# Composing C₆ and C₂′ in the double group

**Student:** At $\Gamma$ I multiply $C_6$ by $C_2'$ and get a twofold rotation. Why do I need anything beyond $3\times3$ matrices?

**Lecturer:** Because a rotation matrix is the same after an extra turn by $2\pi$, while a spinor changes sign. The double group adds that turn as an element $\bar E$, and the barred element $\bar g=\bar E g$ has the same rotation matrix as $g$. We need a product rule that keeps the sign.

Conventions first. Rotations are active and right-handed, and in $R(\varphi_1,\mathbf n_1)R(\varphi_2,\mathbf n_2)$ rotation 2 acts first. For a unit axis $\mathbf n$, put
$$\lambda=\cos\frac{\varphi}{2},\qquad \boldsymbol\Lambda=\mathbf n\sin\frac{\varphi}{2},\qquad \lambda^2+\Lambda^2=1 .$$
The claim is
$$\lambda_3=\lambda_1\lambda_2-\boldsymbol\Lambda_1\cdot\boldsymbol\Lambda_2,\qquad
\boldsymbol\Lambda_3=\lambda_1\boldsymbol\Lambda_2+\lambda_2\boldsymbol\Lambda_1+\boldsymbol\Lambda_1\times\boldsymbol\Lambda_2 .$$

**Student:** Can one rotation have several such parameter sets?

**Lecturer:** Two. Replacing $(\varphi,\mathbf n)$ by $(-\varphi,-\mathbf n)$ leaves $(\lambda,\boldsymbol\Lambda)$ unchanged. Replacing $\varphi$ by $\varphi+2\pi$ reverses both parts, and this is the action of $\bar E$. So a rotation fixes $(\lambda,\boldsymbol\Lambda)$ up to a common sign.

An extra turn by $2\pi$ reverses the curves of $\lambda$ and $\Lambda_z$, while that of the matrix element $R_{xx}$ repeats; the two parameters repeat only after $4\pi$. All three are plotted against $\varphi$ for a rotation about a fixed axis $\mathbf n=\hat{\mathbf z}$, where $\lambda=\cos(\varphi/2)$, $\Lambda_z=\sin(\varphi/2)$ and $R_{xx}=\cos\varphi$.

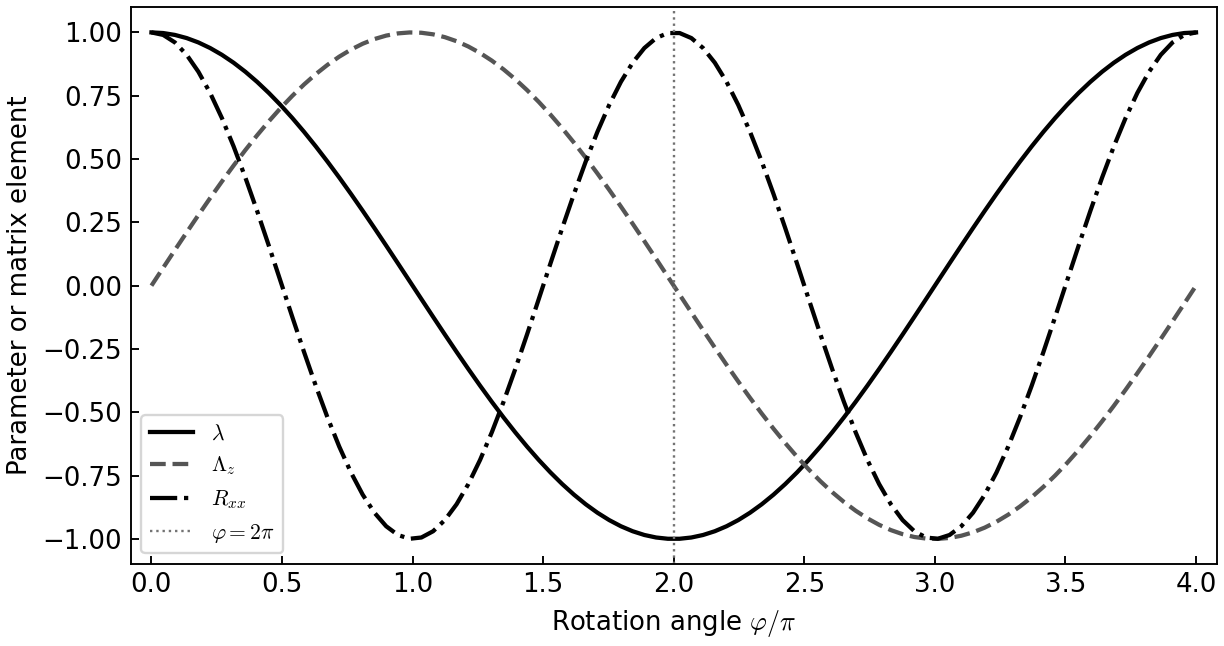

## First derivation: spin matrices

**Lecturer:** A spin one-half has $\mathbf S=\hbar\boldsymbol\sigma/2$, so its rotation operator is
$$U(\varphi,\mathbf n)=e^{-i\varphi\,\mathbf n\cdot\boldsymbol\sigma/2}=\lambda-i\boldsymbol\Lambda\cdot\boldsymbol\sigma .$$
The second form follows from the exponential series with $(\mathbf n\cdot\boldsymbol\sigma)^2=1$.

**Student:** How do I know that this $U$ belongs to $R(\varphi,\mathbf n)$ and not to its inverse?

**Lecturer:** Define $\mathbf r(\varphi)$ by $\mathbf r(\varphi)\cdot\boldsymbol\sigma=U\,(\mathbf r_0\cdot\boldsymbol\sigma)\,U^\dagger$ and differentiate:
$$\frac{d\mathbf r}{d\varphi}\cdot\boldsymbol\sigma=-\frac i2[\mathbf n\cdot\boldsymbol\sigma,\mathbf r\cdot\boldsymbol\sigma]=(\mathbf n\times\mathbf r)\cdot\boldsymbol\sigma .$$
Thus $\mathbf r$ turns right-handedly about $\mathbf n$, as required.

Now multiply, using $(\mathbf a\cdot\boldsymbol\sigma)(\mathbf b\cdot\boldsymbol\sigma)=\mathbf a\cdot\mathbf b+i(\mathbf a\times\mathbf b)\cdot\boldsymbol\sigma$:
$$\begin{aligned}
U_1U_2&=(\lambda_1-i\boldsymbol\Lambda_1\cdot\boldsymbol\sigma)(\lambda_2-i\boldsymbol\Lambda_2\cdot\boldsymbol\sigma)\\
&=\lambda_1\lambda_2-i(\lambda_1\boldsymbol\Lambda_2+\lambda_2\boldsymbol\Lambda_1)\cdot\boldsymbol\sigma-(\boldsymbol\Lambda_1\cdot\boldsymbol\sigma)(\boldsymbol\Lambda_2\cdot\boldsymbol\sigma)\\
&=(\lambda_1\lambda_2-\boldsymbol\Lambda_1\cdot\boldsymbol\Lambda_2)-i(\lambda_1\boldsymbol\Lambda_2+\lambda_2\boldsymbol\Lambda_1+\boldsymbol\Lambda_1\times\boldsymbol\Lambda_2)\cdot\boldsymbol\sigma .
\end{aligned}$$
The unit matrix and the three Pauli matrices are linearly independent, so comparison with $\lambda_3-i\boldsymbol\Lambda_3\cdot\boldsymbol\sigma$ gives the claim, sign included.

## Second derivation: mirrors and continuity

**Student:** You put the sign in by starting with spinors. Can you get it from ordinary space?

**Lecturer:** Yes, with mirrors. Let $S_{\mathbf a}$ reflect in the plane through the origin with unit normal $\mathbf a$. Take $\mathbf a$ and $\mathbf b$ perpendicular to $\mathbf n$, at azimuths $\alpha$ and $\beta$ about $\mathbf n$. Reflection $S_{\mathbf a}$ sends an in-plane vector of azimuth $\theta$ to $2\alpha+\pi-\theta$. Following it by $S_{\mathbf b}$ gives
$$2\beta+\pi-(2\alpha+\pi-\theta)=\theta+2(\beta-\alpha).$$
The component along $\mathbf n$ is unchanged. Hence $S_{\mathbf b}S_{\mathbf a}$ is a rotation about $\mathbf n$ by $\varphi=2(\beta-\alpha)$, with
$$\lambda=\mathbf a\cdot\mathbf b,\qquad \boldsymbol\Lambda=\mathbf a\times\mathbf b .$$

For two rotations, choose a unit vector $\mathbf b$ perpendicular to both axes and define
$$\mathbf a=\lambda_2\mathbf b-\boldsymbol\Lambda_2\times\mathbf b,\qquad \mathbf c=\lambda_1\mathbf b+\boldsymbol\Lambda_1\times\mathbf b .$$
Both are unit vectors. They satisfy $\mathbf a\cdot\mathbf b=\lambda_2$, $\mathbf a\times\mathbf b=\boldsymbol\Lambda_2$, $\mathbf b\cdot\mathbf c=\lambda_1$ and $\mathbf b\times\mathbf c=\boldsymbol\Lambda_1$. Therefore
$$R_1R_2=S_{\mathbf c}S_{\mathbf b}S_{\mathbf b}S_{\mathbf a}=S_{\mathbf c}S_{\mathbf a},$$
because $S_{\mathbf b}^2=1$. The product has parameters $\mathbf a\cdot\mathbf c$ and $\mathbf a\times\mathbf c$, up to a common sign.

**Student:** Those still contain $\mathbf b$.

**Lecturer:** It drops out. Both $\boldsymbol\Lambda_1$ and $\boldsymbol\Lambda_2$ lie in the plane perpendicular to $\mathbf b$. There $\mathbf v\mapsto\mathbf v\times\mathbf b$ is a quarter turn, which preserves dot and cross products. So
$$\mathbf a\cdot\mathbf c=\lambda_1\lambda_2-(\boldsymbol\Lambda_2\times\mathbf b)\cdot(\boldsymbol\Lambda_1\times\mathbf b)=\lambda_1\lambda_2-\boldsymbol\Lambda_1\cdot\boldsymbol\Lambda_2,$$
$$\begin{aligned}
\mathbf a\times\mathbf c&=\lambda_2\,\mathbf b\times(\boldsymbol\Lambda_1\times\mathbf b)-\lambda_1(\boldsymbol\Lambda_2\times\mathbf b)\times\mathbf b-(\boldsymbol\Lambda_2\times\mathbf b)\times(\boldsymbol\Lambda_1\times\mathbf b)\\
&=\lambda_2\boldsymbol\Lambda_1+\lambda_1\boldsymbol\Lambda_2+\boldsymbol\Lambda_1\times\boldsymbol\Lambda_2 .
\end{aligned}$$

**Student:** But $S_{\mathbf a}=S_{-\mathbf a}$. Flip $\mathbf a$ and your sign flips too.

**Lecturer:** Correct, so mirrors alone leave the sign open. Continuity closes it. Define an element of the double group by following a rotation continuously from the identity, with parameters starting at $(1,\mathbf 0)$. First turn about $\mathbf n_2$ up to $\varphi_2$, which brings the parameters to $(\lambda_2,\boldsymbol\Lambda_2)$. Then turn about $\mathbf n_1$ by an angle $t$ running from 0 to $\varphi_1$.

At each $t$ the parameters equal $\pm F(t)$, where $F(t)$ is the composition formula with $\varphi_1$ replaced by $t$. At the start $F(0)=(\lambda_2,\boldsymbol\Lambda_2)$, so the sign is plus. Since $F$ is continuous and has unit length, a later change of sign would be a jump of length 2. The plus sign therefore holds up to $t=\varphi_1$.

## C₆ times C₂′ at Γ

**Lecturer:** Take a model nonmagnetic wiring metal with the hexagonal close-packed structure and spin–orbit coupling. Let $z$ be the sixfold direction and $x$ a $C_2'$ axis.

**Student:** In that structure the sixfold operation is a screw, with half a period of translation along $z$. Doesn't that spoil the product?

**Lecturer:** Not at $\Gamma$. Space-group operations multiply as
$$\{R_1|\mathbf t_1\}\{R_2|\mathbf t_2\}=\{R_1R_2|\mathbf t_1+R_1\mathbf t_2\}.$$
The result differs from the listed operation with rotation part $R_1R_2$ by at most a lattice translation $\mathbf T$. Its Bloch factor $e^{-i\mathbf k\cdot\mathbf T}$ is 1 at $\mathbf k=0$. The remaining sign is that of the double point group.

The parameters are
$$C_6:\ \left(\tfrac{\sqrt3}{2};\,0,0,\tfrac12\right),\qquad C_2':\ (0;\,1,0,0).$$
The dot product vanishes and $\hat{\mathbf z}\times\hat{\mathbf x}=\hat{\mathbf y}$, so
$$C_6C_2':\ \left(0;\,\tfrac{\sqrt3}{2},\tfrac12,0\right),\qquad
C_2'C_6:\ \left(0;\,\tfrac{\sqrt3}{2},-\tfrac12,0\right).$$
Both are half-turns. Their vectors $\boldsymbol\Lambda_3$ point at azimuths of 30° and −30° from $x$.

**Student:** So which one is barred? With $\lambda_3=0$ there is no sign of $\lambda_3$ to read.

**Lecturer:** Then the standard parameters must include a direction for each twofold axis. I choose $0\le\varphi\le\pi$, which makes $\lambda\ge0$. For half-turns I choose $+z$ for $C_2$ and, in the plane, the direction with azimuth from 0 up to but not including $\pi$.

The first product matches its standard parameters: $C_6C_2'=C_2''$, unbarred, with axis at 30°. The second is opposite to the standard direction at 150°, so $C_2'C_6$ is the barred half-turn about that axis.

**Student:** If I choose the opposite direction for the first axis, its product becomes barred. Then the bar is your bookkeeping, not physics.

**Lecturer:** The label depends on the choice, but relations between products need not. Compare $C_2$, with parameters $(0;0,0,1)$, and $C_2'$:
$$C_2C_2':\ (0;0,1,0),\qquad C_2'C_2:\ (0;0,-1,0).$$
Hence $C_2C_2'=\bar E\,C_2'C_2$. Reversing either direction changes both sides equally, so this relation survives.

On a spinor level of degeneracy $d$ at $\Gamma$, $\bar E$ is represented by $-1$. The matrices obey $D(C_2)D(C_2')=-D(C_2')D(C_2)$. Taking determinants, which are nonzero, gives $(-1)^d=1$. Every such level therefore has even degeneracy, and that is a physical consequence of the sign.

## What each route assumes

**Student:** Then what did each derivation have to assume?

**Lecturer:** The spin route assumes that rotations act on a spin one-half through $e^{-i\varphi\mathbf n\cdot\boldsymbol\sigma/2}$, and it uses the Pauli algebra. The sign comes with the operators.

The mirror route assumes Euclidean geometry in three dimensions and defines the double group by continuous paths from the identity. It uses no spin matrices; continuity supplies the sign that reflections leave open.

Both routes use the same active, right-handed convention and the same order of factors. Neither needs a crystal. The application to $\Gamma$ adds the hexagonal symmetry and $\mathbf k=0$, and the names "barred" and "unbarred" add the choice of standard parameters.